\section*{Premises and notation}

A compound MX(s) coexists with a binary liquid and with a gas that contains X$_2$. The premises for Problems 1 to 4 are these. The solid has the fixed composition MX. The liquid contains M and X, with atom fraction $x$ of X, where $0<x<1$ and $x\neq 1/2$. The gas is ideal, and $p$ is the partial pressure of X$_2$. The volumes of the condensed phases are neglected, so their chemical potentials do not depend on the total pressure.

Subscripts S, L and G denote the solid, the liquid and X$_2$ gas. Molar enthalpies $h$ and entropies $s$ refer to one mole of MX for the solid, one mole of atoms for the liquid and one mole of X$_2$ for the gas. The entropy $s_G$ is taken at the partial pressure $p$. Chemical potentials $\mu_M$ and $\mu_X$ refer to one mole of atoms. The branch with $x>1/2$ is called X-rich, the one with $x<1/2$ M-rich.

\section*{Problem 1. The reaction along the three-phase line}

One mole of MX is consumed and forms liquid of composition $x$, with X$_2$ closing the balance. Find the amounts of liquid and gas.

\subsection*{Solution}

Let $a$ be the moles of atoms in the liquid and $b$ the moles of X$_2$ formed. The balances of M and X are
\begin{equation}
a(1-x)=1,\qquad ax+2b=1 .
\end{equation}
The first gives $a$, and the second then gives $b$:
\begin{equation}
a=\frac{1}{1-x},\qquad b=\frac{1-2x}{2(1-x)} .
\label{eq:ab}
\end{equation}
The reaction is therefore
\begin{equation}
\mathrm{MX(s)}\;\rightarrow\;\frac{1}{1-x}\,\text{liquid}(x)+\frac{1-2x}{2(1-x)}\,\mathrm{X_2(g)} .
\label{eq:reaction}
\end{equation}
On the M-rich branch $b>0$, and the melting compound releases X$_2$. On the X-rich branch $b<0$, and the compound takes up X$_2$ as it turns into liquid. This change of sign governs the shape of the pressure curve.

\section*{Problem 2. The slope in terms of entropy}

Find $d\ln p/dT$ while all three phases remain in equilibrium.

\subsection*{Solution}

Equilibrium with the solid requires $\mu_M+\mu_X=\mu_{MX}$. Along the line this gives
\begin{equation}
d\mu_M+d\mu_X=-s_S\,dT .
\label{eq:solid}
\end{equation}
The Gibbs--Duhem equation of the liquid is
\begin{equation}
(1-x)\,d\mu_M+x\,d\mu_X=-s_L\,dT .
\label{eq:gd}
\end{equation}
Equilibrium with the gas requires $2\mu_X=\mu_{X_2}$, hence
\begin{equation}
2\,d\mu_X=-s_G\,dT+RT\,d\ln p .
\label{eq:gas}
\end{equation}
Multiply \eqref{eq:solid} by $1-x$ and subtract it from \eqref{eq:gd}. The potential of M drops out:
\begin{equation}
\frac{d\mu_X}{dT}=\frac{s_L-(1-x)s_S}{1-2x} .
\end{equation}
Insertion into \eqref{eq:gas} yields
\begin{equation}
RT\,\frac{d\ln p}{dT}=s_G+\frac{2\,[s_L-(1-x)s_S]}{1-2x}
=\frac{2(1-x)}{1-2x}\,\Delta S ,
\label{eq:slopeS}
\end{equation}
with
\begin{equation}
\Delta S=\frac{s_L}{1-x}-s_S+\frac{1-2x}{2(1-x)}\,s_G .
\end{equation}
This $\Delta S$ is the entropy of reaction \eqref{eq:reaction} per mole of MX consumed. Other species in the gas do not enter the derivation, because \eqref{eq:gas} contains the partial pressure of X$_2$ and not the total pressure.

\section*{Problem 3. The slope in terms of enthalpy}

Replace the entropy by the enthalpy of the same reaction.

\subsection*{Solution}

The Gibbs energy of reaction \eqref{eq:reaction} is
\begin{equation}
\Delta G=\frac{(1-x)\mu_M+x\mu_X}{1-x}+\frac{1-2x}{1-x}\,\mu_X-\mu_M-\mu_X=0 ,
\end{equation}
since the coefficients of $\mu_M$ and of $\mu_X$ each sum to zero. Thus $\Delta S=\Delta H/T$, where
\begin{equation}
\Delta H=\frac{h_L}{1-x}-h_S+\frac{1-2x}{2(1-x)}\,h_G .
\label{eq:dH}
\end{equation}
Equation \eqref{eq:slopeS} becomes
\begin{equation}
\boxed{\;\frac{d\ln p}{dT}=\frac{2(1-x)}{1-2x}\,\frac{\Delta H}{RT^2}\;}
\label{eq:main}
\end{equation}
with $\Delta H$ per mole of MX consumed. It includes the enthalpy of the X$_2$ released or taken up, so it differs from the enthalpy of fusion when $b\,h_G$ and the liquid composition change the balance.

For $x>1/2$ the prefactor is negative. An endothermic reaction then goes with a pressure that falls on heating.

\section*{Problem 4. Condition for a pressure maximum}

Find the condition for an interior maximum of $p(T)$ on the X-rich branch, and a condition that guarantees one. Let the congruent melting point $T_m$, where $x=1/2$, be the upper end of the branch, with enthalpy of fusion $H_f>0$ per mole of MX. Let $x$ and $\Delta H$ vary smoothly with $T$ below $T_m$, and let $\Delta H$ and $p$ be continuous up to $T_m$.

\subsection*{Solution}

At an interior maximum the derivative in \eqref{eq:main} vanishes. For $1/2<x<1$ the prefactor is finite and nonzero, so
\begin{equation}
\Delta H=0 .
\label{eq:cond}
\end{equation}
This is necessary. To identify the type of stationary point, differentiate \eqref{eq:main} and set $\Delta H=0$ afterwards:
\begin{equation}
\frac{d^2\ln p}{dT^2}=-\frac{2(1-x)}{2x-1}\,\frac{1}{RT^2}\,\frac{d\Delta H}{dT} .
\label{eq:second}
\end{equation}
The derivative $d\Delta H/dT$ follows the three-phase line, so it includes the change of $x$. The point is a maximum if $\Delta H$ passes from negative to positive values on heating.

Near $T_m$ the amount $b$ tends to zero and $\Delta H$ tends to $H_f>0$. With $x\rightarrow 1/2$ from above, \eqref{eq:main} gives $d\ln p/dT\rightarrow-\infty$. The pressure therefore falls on the last stretch before melting. If $\Delta H<0$ at some lower temperature of the branch, the pressure rises there. A continuous curve that first rises and finally falls has a maximum in between, so these two facts guarantee an interior maximum.

\section*{Problem 5. Position of the maximum for an ideal liquid}

Let the liquid be an ideal solution. Let $H_f$ and the enthalpy $L>0$ of the process $2\,\mathrm{X(l)}\rightarrow\mathrm{X_2(g)}$ be independent of temperature. Find the composition and temperature of the maximum, assuming that the X-rich liquid branch extends that far.

\subsection*{Solution}

Use the variable $y=2x-1$, so that $4x(1-x)=1-y^2$. Relative to the liquid with $x=1/2$, mixing changes $\mu_M+\mu_X$ by $RT\ln(1-y^2)$. The excess of the liquid's potentials over that of the solid is
\begin{equation}
A=\mu_M+\mu_X-\mu_{MX}=H_f\left(1-\frac{T}{T_m}\right)+RT\ln(1-y^2) .
\label{eq:A}
\end{equation}
On the three-phase line $A=0$, which gives
\begin{equation}
1-y^2=\exp\left[-\frac{H_f}{R}\left(\frac1T-\frac1{T_m}\right)\right] .
\label{eq:liquidus}
\end{equation}
The enthalpy of mixing is zero. With $h_G=2h_{X(l)}+L$, \eqref{eq:dH} reduces to
\begin{equation}
\Delta H=H_f+bL=H_f-\frac{y}{1-y}\,L .
\label{eq:dHideal}
\end{equation}
On the X-rich branch $y$ decreases on heating, so $\Delta H$ increases. It has one zero, and that zero is a maximum of $p$:
\begin{equation}
y^*=\frac{H_f}{H_f+L},\qquad x^*=\frac{1+y^*}{2} .
\label{eq:ystar}
\end{equation}
Equation \eqref{eq:liquidus} supplies the temperature:
\begin{equation}
\frac1{T^*}=\frac1{T_m}-\frac{R}{H_f}\ln(1-y^{*2}) .
\label{eq:Tstar}
\end{equation}

A direct calculation of the pressure gives an independent check. Over the ideal liquid, $p=x^2p_l(T)$, where $p_l$ is the X$_2$ pressure over pure liquid X and $d\ln p_l/dT=L/(RT^2)$. Let $p_m$ be the pressure at $T_m$ on the line. Elimination of $T$ with \eqref{eq:liquidus} yields
\begin{equation}
\frac{p}{p_m}=(1+y)^2(1-y^2)^{L/H_f} .
\label{eq:param}
\end{equation}
Its logarithmic derivative is
\begin{equation}
\frac{d}{dy}\ln\frac{p}{p_m}=\frac{2}{1-y^2}\left[1-\left(1+\frac{L}{H_f}\right)y\right] ,
\end{equation}
which vanishes at the $y^*$ of \eqref{eq:ystar}. For $y<0$ it is positive. Since $y$ rises towards zero on heating along the M-rich branch, the pressure there rises up to $p_m$ without a maximum.

\section*{Problem 6. The tetramer has its own maximum}

Let the gas also contain X$_4$, in equilibrium through $2\,\mathrm{X_2}\rightleftharpoons\mathrm{X_4}$ with reaction enthalpy $-D$, where $D>0$ is constant. Find the maximum of its partial pressure $p_4$ for the ideal liquid.

\subsection*{Solution}

The law of mass action and the van 't Hoff equation give
\begin{equation}
\frac{d\ln p_4}{dT}=2\,\frac{d\ln p}{dT}-\frac{D}{RT^2} .
\label{eq:four}
\end{equation}
Where $p$ has its maximum, $p_4$ already falls on heating. For the ideal liquid, \eqref{eq:main} and \eqref{eq:dHideal} combine to
\begin{equation}
RT^2\,\frac{d\ln p}{dT}=L-\frac{1-y}{y}\,H_f .
\label{eq:slopeideal}
\end{equation}
Insertion into \eqref{eq:four} gives a zero, provided $2L>D$, at
\begin{equation}
y_4^*=\frac{2H_f}{2H_f+2L-D} .
\label{eq:y4}
\end{equation}
On heating, $(1-y)/y$ grows on the X-rich branch, so the slope of $\ln p_4$ changes from positive to negative and the point is a maximum. Because $y_4^*>y^*$, it lies at a lower temperature and in a liquid richer in X. A pressure gauge that responds to the total pressure therefore does not locate the condition $\Delta H=0$ for the X$_2$ reaction.

\section*{Problem 7. InAs with As-rich liquid near 1200 K}

Treat InAs as a model compound with M = In and X = As and an ideal liquid. The assumed parameters are $T_m=$ 1210 K, $H_f=$ 80 kJ/mol, $L=$ 140 kJ/mol and $D=$ 230 kJ/mol. All results below belong to this model.

(a) Find the slope of the As$_2$ pressure at 1200 K on both branches. (b) Locate the maxima of As$_2$ and As$_4$. (c) An As$_2$ pressure of 1.2 $p_m$ is imposed. Between which temperatures is the solid stable against the liquid?

\subsection*{Solution}

\textbf{(a)} At 1200 K, \eqref{eq:liquidus} gives $|y|=$ 0.253. The enthalpies follow from \eqref{eq:dHideal}, the slopes from \eqref{eq:main} and the pressures from \eqref{eq:param}.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity at 1200 K & As-rich & In-rich \\
\hline
As fraction $x$ & 0.627 & 0.373 \\
$\Delta H$ in kJ/mol & 32.5 & 108 \\
$p/p_m$ & 1.40 & 0.497 \\
Change of $p$ on heating & falls & rises \\
Rate, percent per kelvin & 0.801 & 4.48 \\
\hline
\end{tabular}
\end{center}

Both reactions are endothermic, yet the two pressures move in opposite directions. The sign of $1-2x$ makes the difference. In the As-rich case, the liquid formed on heating takes up As$_2$.

\textbf{(b)} Equations \eqref{eq:ystar} and \eqref{eq:Tstar} place the As$_2$ maximum at
\begin{equation}
x^*=0.682,\qquad T^*=1189\ \mathrm{K},\qquad \frac{p^*}{p_m}=1.45 .
\end{equation}
The temperature of 1200 K lies above $T^*$, in agreement with the falling pressure found in (a). For As$_4$, \eqref{eq:y4} gives $x=$ 0.881, and \eqref{eq:liquidus} gives a temperature of 1091 K.

\textbf{(c)} Where $A>0$ in \eqref{eq:A}, the liquid is supersaturated and deposits solid. Where $A<0$, the solid dissolves. At fixed temperature $A>0$ holds for compositions between the two branches, and $p=x^2p_l$ increases with $x$. The solid is therefore stable against the liquid when the imposed pressure lies between the In-rich and the As-rich pressure.

The imposed value exceeds $p_m$, so it lies above the whole In-rich branch. It is below $p^*$, so it cuts the As-rich branch twice, once on each side of the maximum. Solving \eqref{eq:param} for the two values of $y$ and inserting them into \eqref{eq:liquidus} gives
\begin{equation}
1148.7\ \mathrm{K}<T<1208.3\ \mathrm{K} .
\end{equation}
At this As$_2$ pressure the solid gives way to As-rich liquid both on heating past the upper limit and on cooling past the lower one. As the imposed pressure approaches $p^*$, the two limits merge at $T^*$, where $\Delta H=0$. Above $p^*$ no temperature on this three-phase line matches the imposed pressure.

The imposed pressure of 1.2 $p_m$ cuts the As-rich branch on both sides of the maximum, as shown by $p/p_m$ and $T/T_m$ along the three-phase line, plotted against the As fraction of the liquid for $T_m=$ 1210 K, $H_f=$ 80 kJ/mol and $L=$ 140 kJ/mol. The temperature peaks at $x=1/2$, so heating moves the As-rich liquid to the left, and the pressure first rises to its maximum at $x^*$ and then falls to $p_m$. The temperature curve, read at the compositions of the two crossings, gives the two limits of stability.

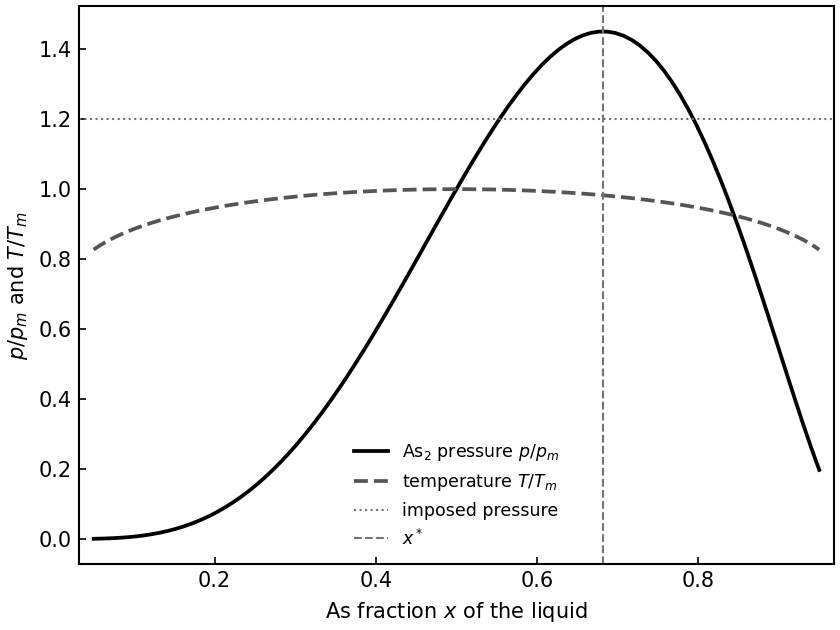

